# The Davidson correction from first-order perturbation theory

## 1. Premises

Let $H$ be a real symmetric $N\times N$ matrix in an orthonormal basis $e_0,\dots,e_{N-1}$, whose members are called configurations. We seek its lowest eigenvalue $E_{\min}$. Write $H=D+B$, where $D$ holds the diagonal elements and $B$ the off-diagonal ones. A number added to a matrix multiplies the identity, and $\|\cdot\|$ is the Euclidean norm of a vector or the spectral norm of a matrix.

Let $x$ be a unit vector that minimises the Rayleigh quotient $\rho(y)=y^THy/y^Ty$ within a subspace $\mathcal V$. It is called the Ritz vector, and $\theta=\rho(x)$ is the Ritz value. The variational principle gives $\theta\ge E_{\min}$. The residual is

$$r=(H-\theta)x, \tag{1}$$

and we assume $r\neq0$. Since $x^T(H-\theta)x=0$, any vector $t$ and small number $\gamma$ satisfy

$$\rho(x+\gamma t)-\theta=\frac{2\gamma\,r^Tt+\gamma^2\,t^T(H-\theta)t}{\|x+\gamma t\|^2}. \tag{2}$$

> **Predict.** One iteration adds a vector $t$ to $\mathcal V$ and minimises again. Which property of $t$ guarantees that $\theta$ falls?

If $r^Tt\ne0$, the linear term dominates for small $\gamma$, and one sign of $\gamma$ makes (2) negative. No vector of $\mathcal V$ can have this property, because $\theta$ is already the minimum there. Hence $r$ is orthogonal to $\mathcal V$, and in particular to $x$. The condition $r^Tt\neq0$ therefore guarantees both a new direction and a lower Ritz value.

## 2. The residual as a perturbation

Perturbation theory starts from a matrix that has $x$ as an eigenvector.

> **Predict.** Which part of $H$ must be removed to make $x$ an eigenvector?

It is the part that couples $x$ to its orthogonal complement. Define the projectors $P=xx^T$ and $Q=1-P$. Equation (1) gives $PHP=\theta P$ and $QHP=rx^T$. Expanding $H=(P+Q)H(P+Q)$ then yields

$$H=H_0+W,\qquad H_0=\theta P+QHQ,\qquad W=rx^T+xr^T. \tag{3}$$

Here $H_0x=\theta x$ and $Wx=r$. Assume that $\theta$ is a nondegenerate eigenvalue of $H_0$. For sufficiently small $s$, the matrix $H_0+sW$ then has an eigenvector $x+st+s^2u+\dots$ with eigenvalue $\theta+sE^{(1)}+s^2E^{(2)}+\dots$, where the corrections are chosen orthogonal to $x$. The first two orders of the eigenvalue equation are

$$(H_0-\theta)t+r=E^{(1)}x,$$

$$(H_0-\theta)u+Wt=E^{(2)}x+E^{(1)}t.$$

> **Predict.** What do these equations give when multiplied from the left by $x^T$?

Because $x^T(H_0-\theta)=0$, they give $E^{(1)}=x^Tr=0$ and $E^{(2)}=x^TWt=r^Tt$.

To return to $H$, use $x^Tt=0$, which implies $H_0t=QHt=Ht-(r^Tt)x$. The first-order equation becomes

$$(\theta-H)t=r-\eta x,\qquad x^Tt=0, \tag{4}$$

with $\eta=r^Tt$. We may equally treat $\eta$ as an unknown fixed by the constraint, since multiplying (4) by $x^T$ returns this value. Setting $s=1$ in the truncated series gives $x+t$ as the first-order estimate of an eigenvector of $H$.

## 3. The diagonal approximation

Equation (4) is a linear system as large as the original problem. The first approximation replaces $H$ on its left side by $D$, while $r$ is still computed from the full $H$:

$$(\theta-D)t=r-\eta x,\qquad x^Tt=0. \tag{5}$$

In (5), $\eta$ is again fixed by the constraint. The second approximation omits the term $\eta x$ together with the constraint. Its motive is that in (4), at fixed $H_0$, $t$ is linear in $r$ and $\eta$ is quadratic.

> **Predict.** What is the component $t_j$, and what sign does $r^Tt$ have?

The equations decouple. Provided $\theta\ne H_{jj}$ for every $j$, the result is the **Davidson correction**

$$\boxed{t_j=\frac{r_j}{\theta-H_{jj}}} \tag{6}$$

If $\theta$ lies below every diagonal element, then

$$r^Tt=\sum_j\frac{r_j^2}{\theta-H_{jj}}<0. \tag{7}$$

By Section 1, adding $t$ to $\mathcal V$ then strictly lowers the Ritz value, whatever the size of $B$.

## 4. Starting from a single configuration

Let $\mathcal V$ be spanned by $x=e_0$, and assume $H_{00}<H_{jj}$ for all $j\ne0$. Then $\theta=H_{00}$, $r_0=0$, and $r_j=H_{j0}$ for $j\neq0$.

> **Predict.** Equation (6) gives $0/0$ for $t_0$. What fixes this component?

Return to (5). Its row $j=0$ reads $0=-\eta$, and the constraint reads $t_0=0$. The other rows reproduce (6), so for this start the second approximation changes nothing. The overlap with the residual is the **Epstein–Nesbet sum**

$$E_{\rm EN}=r^Tt=\sum_{j\ne0}\frac{r_j^2}{H_{00}-H_{jj}}<0. \tag{8}$$

This is the second-order energy for the splitting $H=D+B$. Indeed, $De_0=\theta e_0$ and $Be_0=r$, so the two order-by-order equations of Section 2 hold with $D$ and $B$ in place of $H_0$ and $W$.

> **Predict.** Does the new Ritz value equal $\theta+E_{\rm EN}$?

To decide, define $S=t^Tt$ and $C=t^TBt$. From $(D-\theta)t=-r$ we obtain $t^T(H-\theta)t=C-E_{\rm EN}$, and also $x^THt=r^Tt=E_{\rm EN}$. In the orthonormal basis $x,\ t/\sqrt S$, the matrix $H-\theta$ is therefore represented by

$$\begin{pmatrix}0&E_{\rm EN}/\sqrt S\\ E_{\rm EN}/\sqrt S&\Delta\end{pmatrix},\qquad \Delta=\frac{C-E_{\rm EN}}{S}.$$

Its lower eigenvalue is the change of the Ritz value:

$$\delta=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+\frac{E_{\rm EN}^2}{S}}<0. \tag{9}$$

The first row of this eigenproblem shows that the new Ritz vector is proportional to $x+(\delta/E_{\rm EN})\,t$.

To count orders, replace $B$ by $gB$. Then $t$ scales as $g$, both $E_{\rm EN}$ and $S$ as $g^2$, and $C$ as $g^3$. With these symbols kept at their $g=1$ values, $\Delta$ becomes $(gC-E_{\rm EN})/S$, which is positive for small $g$. Expanding the square root gives

$$\delta(g)=\frac{g^2E_{\rm EN}^2}{E_{\rm EN}-gC}+O(g^4)=g^2E_{\rm EN}+g^3C+O(g^4). \tag{10}$$

Thus the first step lowers the energy by $|E_{\rm EN}|$ **to second order in the off-diagonal elements**. Since $\delta<0$, the new Ritz value lies below every diagonal element. Equation (7) then applies at each later step with nonzero residual.

## 5. When the approximation approaches $H$

Replace $D$ in the correction by any symmetric matrix $A$ for which $M=(\theta-A)^{-1}$ exists, so that $t=Mr$. Hold $H$, $x$ and $\theta$ fixed, and assume that the distance $d$ from $\theta$ to the nearest eigenvalue of $H$ is positive.

> **Predict.** Does $A=H$ give a better search direction than $A=D$?

Split the residual as $r=(A-\theta)x+(H-A)x$. Multiplication by $M$ gives

$$t=-x+M(H-A)x. \tag{11}$$

Let $\epsilon=\|H-A\|<d$. By Weyl's inequality, corresponding eigenvalues of $A$ and $H$ differ by at most $\epsilon$, so $\|M\|\le1/(d-\epsilon)$ and

$$\|t+x\|\le\frac{\epsilon}{d-\epsilon}.$$

As $A\to H$, the correction tends to $-x$, and its component outside $\mathcal V$ tends to zero. At $A=H$ **the subspace stops growing**. This does not contradict (7), whose premise makes $\theta-D$ negative definite, because $\theta-H$ has the positive eigenvalue $\theta-E_{\min}$.

> **Predict.** With $A=H$ the first approximation has been undone. What causes the stagnation?

The cause is the second approximation. Restore $\eta x$ and impose $x^Tt=0$, assuming $x^TMx\neq0$:

$$t=Mr-\eta Mx,\qquad \eta=\frac{x^TMr}{x^TMx}. \tag{12}$$

At $A=H$ we have $Mr=-x$, so $\eta=-1/(x^TMx)$ and

$$x+t=\frac{(\theta-H)^{-1}x}{x^T(\theta-H)^{-1}x}.$$

This is one step of inverse iteration with shift $\theta$. The constrained correction solves (4), so $r^Tt=\eta\ne0$, and by Section 1 it enlarges the subspace and lowers the Ritz value.

## 6. Illustration: a model of the HCl stretch

Model the bond displacement $q$, with momentum $p$ and reduced mass $\mu$, by

$$\hat H=\frac{p^2}{2\mu}+\frac12\mu\omega^2q^2+\kappa q^4.$$

The atomic masses are 1.008 amu and 34.97 amu, giving $\mu$ = 0.980 amu. Take an assumed harmonic wavenumber $\omega/2\pi c$ = 3000 cm⁻¹ and an assumed quartic coefficient $\kappa$ = 30 eV/Å⁴. All results below belong to this model.

With $\ell=\sqrt{\hbar/\mu\omega}$, the dimensionless coupling is $\lambda=\kappa\ell^4/\hbar\omega$ = 0.0106. Use the harmonic states $|n\rangle$ as configurations, labelled by $n$, and measure $H$ in units of $\hbar\omega$. Expanding $q^4=\ell^4(a+a^\dagger)^4/4$ in ladder operators gives the nonzero elements on and below the diagonal:

$$H_{nn}=n+\tfrac12+\tfrac34\lambda(2n^2+2n+1),$$

$$H_{n+2,n}=\tfrac12\lambda(2n+3)\sqrt{(n+1)(n+2)},$$

$$H_{n+4,n}=\tfrac14\lambda\sqrt{(n+1)(n+2)(n+3)(n+4)}.$$

Even and odd $n$ do not couple. We define the matrix problem by the eight states $n=0,2,\dots,14$ and start from $x=|0\rangle$, for which $\theta=\tfrac12+\tfrac34\lambda$.

> **Predict.** Which configurations enter the first correction?

The nonzero residual components are $r_2=3\lambda/\sqrt2$ and $r_4=\sqrt6\,\lambda/2$. Equation (6) gives

$$t_2=-\frac{3\lambda}{\sqrt2\,(2+9\lambda)},\qquad t_4=-\frac{\sqrt6\,\lambda}{2(4+30\lambda)}.$$

Their values are −0.0107 and −0.00301, and $S=t_2^2+t_4^2$. With $H_{42}=7\sqrt3\,\lambda$ and $C=2t_2t_4H_{42}$,

$$E_{\rm EN}=-\frac{9\lambda^2}{2(2+9\lambda)}-\frac{3\lambda^2}{2(4+30\lambda)},\qquad C=\frac{63\lambda^3}{(2+9\lambda)(4+30\lambda)}.$$

Multiplying by the harmonic wavenumber expresses these energies in cm⁻¹. The starting energy is 1523.88 cm⁻¹, and the changes from it are:

| Estimate | Change (cm⁻¹) |
|---|---|
| Epstein–Nesbet sum $E_{\rm EN}$ | -0.8429 |
| Through third order, $E_{\rm EN}+C$ | -0.8179 |
| One Davidson step, $\delta$ from (9) | -0.8185 |
| Diagonalisation, $E_{\min}-H_{00}$ | -0.8202 |

The estimate $H_{00}+E_{\rm EN}$ falls below $E_{\min}$, so it is not an upper bound. The Ritz value stays above $E_{\min}$ and recovers 99.8 % of the available lowering, leaving an error of 0.0017 cm⁻¹.

> **Predict.** What happens to this error in a second step with $A=D$, with $A=H$, and with $A=H$ under the constraint?

With $A=D$, equation (6) reduces the error to 6.9 × 10⁻⁶ cm⁻¹. With $A=H$ and no constraint, $t=-x$ and the error stays at 0.0017 cm⁻¹. With $A=H$ and the constrained correction (12), it falls below a thousandth of that value.

The plot below shows the share of the available lowering $H_{00}-E_{\min}$ that each estimate gives as $\kappa$ is varied around the model value of 30 eV/Å⁴, with $\mu$ = 0.980 amu and the harmonic wavenumber of 3000 cm⁻¹ held fixed. All estimates agree at weak coupling, but as $\kappa$ grows the Epstein–Nesbet sum overshoots and the third-order estimate falls short. The Davidson steps never exceed the available lowering, as the variational principle requires, and the second step with $A=D$ recovers most of what the first one misses.

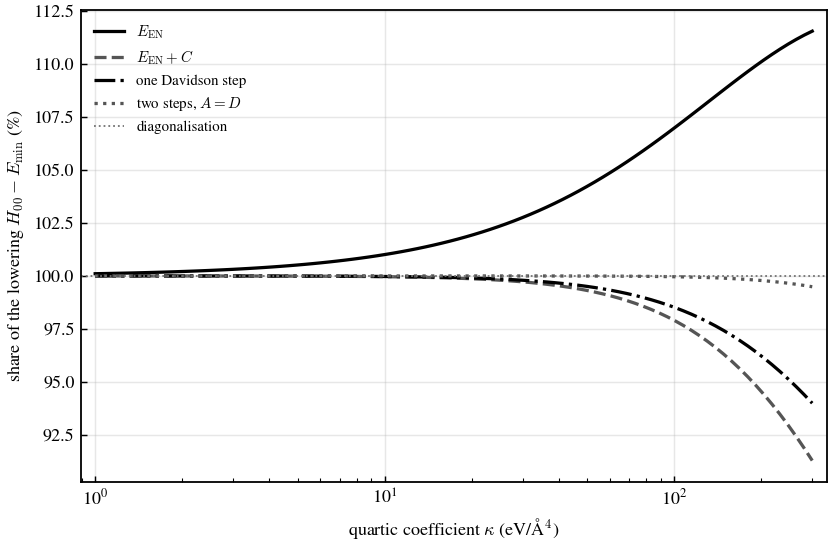

